# Disilane omitted from a silane–hydrogen gas: solution key

## Question

A closed ideal gas is held at 800 K and at a fixed pressure $P$. It is charged with $u$ mol of SiH$_4$ and $v$ mol of H$_2$. A first equilibrium calculation admits these two species. A second calculation also admits Si$_2$H$_6$. No solid and no further gas species may form in either calculation.

The chemical potential of species $i$ is $\mu_i=g_i+RT\ln x_i$. Here $x_i$ is its mole fraction, and $g_i=\mu_i^\circ(T)+RT\ln(P/P^\circ)$. For the reaction

$$2\,\mathrm{SiH_4}\rightleftharpoons \mathrm{Si_2H_6}+\mathrm{H_2}$$

take an assumed standard Gibbs energy $\Delta g$ of 20 kJ per mole of reaction. The numerical results therefore belong to this model.

- **(a)** From the first calculation, find the element potentials and the predicted disilane fraction $y$.
- **(b)** Solve the second equilibrium in closed form.
- **(c)** Find the Gibbs energy cost of the omission, and enclose it between two bounds.
- **(d)** Evaluate the results for feed 1 (0.1 mol SiH$_4$, 0.9 mol H$_2$) and feed 2 (0.5 mol SiH$_4$, 0.5 mol H$_2$).
- **(e)** Derive the general first-order statement and compare the model with it.

**Notation.** $N=u+v$, $p=u/N$, $q=v/N$, with $u,v>0$. Further, $\Delta g=g_{\mathrm{Si_2H_6}}+g_{\mathrm{H_2}}-2g_{\mathrm{SiH_4}}$ and $K=\exp(-\Delta g/RT)$. The reaction conserves the number of gas molecules, so the pressure terms cancel in $\Delta g$, and $K$ does not depend on $P$.

## (a) Prediction from the first calculation

The balances of Si and H fix both amounts at $u$ and $v$. The first calculation thus has a single feasible state, with fractions $p$ and $q$. Its element potentials $\lambda_{\mathrm{Si}}$ and $\lambda_{\mathrm{H}}$ satisfy

$$\lambda_{\mathrm{Si}}+4\lambda_{\mathrm{H}}=g_{\mathrm{SiH_4}}+RT\ln p,\qquad 2\lambda_{\mathrm{H}}=g_{\mathrm{H_2}}+RT\ln q .$$

Hence

$$\lambda_{\mathrm{H}}=\tfrac12\left(g_{\mathrm{H_2}}+RT\ln q\right),\qquad \lambda_{\mathrm{Si}}=g_{\mathrm{SiH_4}}-2g_{\mathrm{H_2}}+RT\ln\frac{p}{q^2}.$$

The atoms of one disilane molecule carry the potential

$$2\lambda_{\mathrm{Si}}+6\lambda_{\mathrm{H}}=2g_{\mathrm{SiH_4}}-g_{\mathrm{H_2}}+RT\ln\frac{p^2}{q}.$$

Subtracting $g_{\mathrm{Si_2H_6}}$, dividing by $RT$ and taking the exponential gives

$$\boxed{\,y=\exp\frac{2\lambda_{\mathrm{Si}}+6\lambda_{\mathrm{H}}-g_{\mathrm{Si_2H_6}}}{RT}=\frac{Kp^2}{q}\,}$$

## (b) Closed solution with disilane

Let $\xi$ be the amount of disilane. The element balances give

$$n_{\mathrm{SiH_4}}=u-2\xi,\qquad n_{\mathrm{H_2}}=v+\xi,\qquad n_{\mathrm{Si_2H_6}}=\xi .$$

The total remains $N$. Differentiating $G=\sum_i n_i\mu_i$ along the reaction yields

$$\frac{dG}{d\xi}=\Delta g+RT\ln\frac{\xi(v+\xi)}{(u-2\xi)^2}.$$

On $0<\xi<u/2$ this derivative rises monotonically from $-\infty$ to $+\infty$. There is one minimum, and it obeys

$$\xi(v+\xi)=K(u-2\xi)^2,$$

or

$$(1-4K)\xi^2+(v+4Ku)\xi-Ku^2=0 .$$

The assumed data give $K=$ 0.0494, which is below $1/4$. The product of the two roots is then negative, so the positive root is the solution. With the numerator rationalised,

$$\boxed{\,\xi=\frac{2Ku^2}{v+4Ku+\sqrt{v^2+4Ku(u+2v)}}\,}$$

**Expansion.** Put $w=\xi/N$. The equilibrium condition becomes

$$w\left(1+\frac{w}{q}\right)=y\left(1-\frac{2w}{p}\right)^2 .$$

For $K\to0$ at fixed $p$ and $q$, one iteration starting from $w=y$ gives

$$\xi=N\left(y-sy^2+O(y^3)\right),\qquad s=\frac4p+\frac1q .$$

## (c) Cost of the omission

Let $G_0$ be the minimum without disilane and $G_1$ the minimum with it. The cost is $L=G_0-G_1$.

At the second minimum $\mu_{\mathrm{Si_2H_6}}=2\mu_{\mathrm{SiH_4}}-\mu_{\mathrm{H_2}}$. Inserting this in $G_1=\sum_i n_i\mu_i$ removes $\xi$ from the coefficients:

$$G_1=u\,\mu_{\mathrm{SiH_4}}+v\,\mu_{\mathrm{H_2}} .$$

$G_0$ has the same form with the fractions $p$ and $q$. Since $N$ is unchanged, the ratios of fractions equal ratios of amounts, and

$$\boxed{\,L=-RT\left[u\ln\left(1-\frac{2\xi}{u}\right)+v\ln\left(1+\frac{\xi}{v}\right)\right]\,}$$

Expanding the logarithms gives $L=RT\left[\xi+\tfrac12\xi^2(4/u+1/v)+\dots\right]$. With the series for $\xi$ from part (b),

$$L=NRT\left(y-\tfrac12 sy^2+O(y^3)\right).$$

**Lower bound.** For $z>-1$ and $z\neq0$, $\ln(1+z)<z$. Applied to both logarithms, this gives $L>RT(2\xi-\xi)=RT\xi$.

**Upper bound.** Write $r_i$ for the numbers $p$, $q$ and $y$ belonging to SiH$_4$, H$_2$ and Si$_2$H$_6$. By part (a), $g_i+RT\ln r_i$ is the sum of the first calculation's element potentials over the atoms of species $i$. Both states contain the same atoms, so $G_0=\sum_i n_i(g_i+RT\ln r_i)$, where the $n_i$ are the amounts in the second state. Therefore

$$L=NRT\sum_i x_i\ln\frac{r_i}{x_i}\le NRT\ln\sum_i r_i=NRT\ln(1+y),$$

by Jensen's inequality for the concave logarithm. Since $\ln(1+y)<y$, the two bounds combine to

$$\boxed{\,RT\xi<L\le NRT\ln(1+y)<NRTy\,}$$

In this model the first-order estimates $Ny$ and $NRTy$ thus lie above the true amount and the true cost.

**Check by differentiation.** At a minimum, the derivative of $G_1$ with respect to $\Delta g$, at fixed $g_{\mathrm{SiH_4}}$ and $g_{\mathrm{H_2}}$, is the explicit derivative, $\xi$. Hence $dL/d\Delta g=-\xi$. The closed forms of $L$ and $\xi$ satisfy this relation.

## (d) Numbers

| Quantity | Feed 1 | Feed 2 |
|---|---:|---:|
| SiH$_4$ fraction $p$ without disilane | 0.100 | 0.500 |
| Predicted disilane fraction $y$ | 5.49 × 10⁻⁴ | 0.0247 |
| First-order amount $Ny$ / mmol | 0.5494 | 24.72 |
| Closed-form amount $\xi$ / mmol | 0.5374 | 20.10 |
| Excess of $Ny$ over $\xi$ / % | 2.25 | 23.0 |
| First-order cost $NRTy$ / J | 3.655 | 164.5 |
| Closed-form cost $L$ / J | 3.614 | 147.7 |
| Excess of $NRTy$ over $L$ / % | 1.12 | 11.4 |
| Expansion parameter $sy$ | 0.0226 | 0.247 |

Both feeds contain the same total amount. In each, the cost estimate has a smaller relative error than the amount estimate, in line with the second-order terms $\tfrac12sy^2$ and $sy^2$.

The plot below shows the ratios $\xi/(Ny)$ and $L/(NRTy)$ against the silane fraction $p$ of the feed, at 800 K and with $\Delta g$ held at 20 kJ per mole of reaction. Both ratios are close to one in dilute silane and fall far below one as hydrogen becomes scarce. The cost ratio stays above the amount ratio throughout.

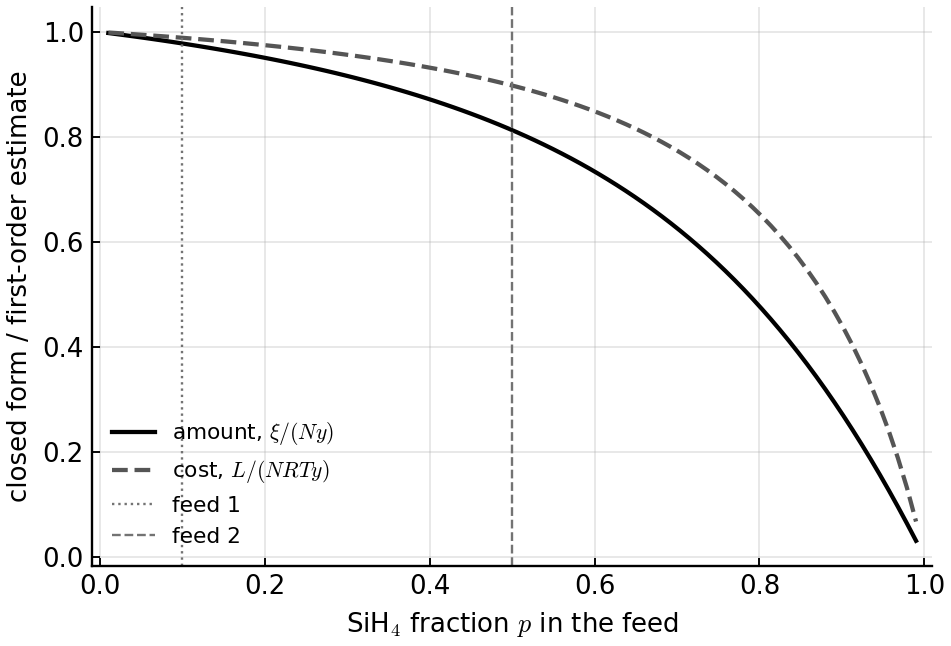

## (e) General statement and comparison

**Premises.** The system is one ideal-gas phase at fixed $T$ and $P$. Species $i$ contains $a_{ij}$ atoms of element $j$, and the total amount of element $j$ is $b_j$. In the calculation without species $s$, all included species have positive amounts. The element balances are linearly independent over these species, and $s$ contains no other element. The solution has fractions $x_i$, total amount $N$ and potentials $\lambda_j$. Sums over $i$ run over the included species.

**Equations with $s$.** Let $N'$ and $\lambda'_j$ be the new total and potentials, and define

$$X_i=\exp\frac{\sum_j a_{ij}\lambda'_j-g_i}{RT},\qquad X_s=\exp\frac{\sum_j a_{sj}\lambda'_j-g_s}{RT}.$$

The new equilibrium satisfies

$$\sum_i X_i+X_s=1,\qquad N'\left(\sum_i a_{ij}X_i+a_{sj}X_s\right)=b_j .$$

Set $\varepsilon=e^{-g_s/RT}$. At $\varepsilon=0$ these equations return the calculation without $s$.

**Smooth dependence on $\varepsilon$.** Write $\delta_i=\sum_j a_{ij}\,\delta\lambda_j/RT$. The homogeneous linearised equations at $\varepsilon=0$ are

$$\sum_i x_i\delta_i=0,\qquad \frac{b_j}{N}\,\delta N+N\sum_i a_{ij}x_i\delta_i=0 .$$

Multiply the second set by $\delta\lambda_j$ and sum over $j$. The term in $\delta N$ vanishes by the first equation, which leaves $NRT\sum_i x_i\delta_i^2=0$. Every $\delta_i$ is then zero. Independence of the balances gives $\delta\lambda_j=0$, and then $\delta N=0$. By the implicit function theorem, $\lambda'_j$ and $N'$ are smooth functions of $\varepsilon$ near zero.

**First order.** With

$$y=\exp\frac{\sum_j a_{sj}\lambda_j-g_s}{RT},$$

the condition that the fractions sum to one gives $\sum_i x_i\delta_i=-y$. At equilibrium $G_{\min}=\sum_j b_j\lambda'_j$, and $b_j=N\sum_i a_{ij}x_i$. Therefore

$$\delta G_{\min}=\sum_j b_j\,\delta\lambda_j=NRT\sum_i x_i\delta_i=-NRTy .$$

The amount is $n_s=N'X_s=Ny+O(y^2)$. Thus

$$\boxed{\,G_{\min}\ \text{falls by}\ NRTy+O(y^2),\qquad n_s=Ny+O(y^2)\,}$$

as $g_s$ rises with the solution without $s$ held fixed.

**Comparison.** The model reproduces both leading coefficients. It also gives the scale against which $y$ must be small:

$$sy=\frac{Kp(4q+p)}{q^2}\ll1 .$$

The condition $y\ll1$ alone does not suffice. To see this, choose $K=q^2$ and let $q\to0$, with $p=1-q$. Then $y=qp^2\to0$, but $sy\to1$. The closed solution gives

$$\frac{\xi}{Ny}\to\frac{2}{1+\sqrt5}=\ \text{0.618},$$

so the first-order amount stays wrong by a finite factor. The cause is the scarce hydrogen: $\xi$ is comparable with $v$, and the disilane reaction changes the hydrogen fraction by a finite factor. Since $sy=4y/p+y/q$, the condition $sy\ll1$ requires $y$ to be small against both $p$ and $q$ in this gas.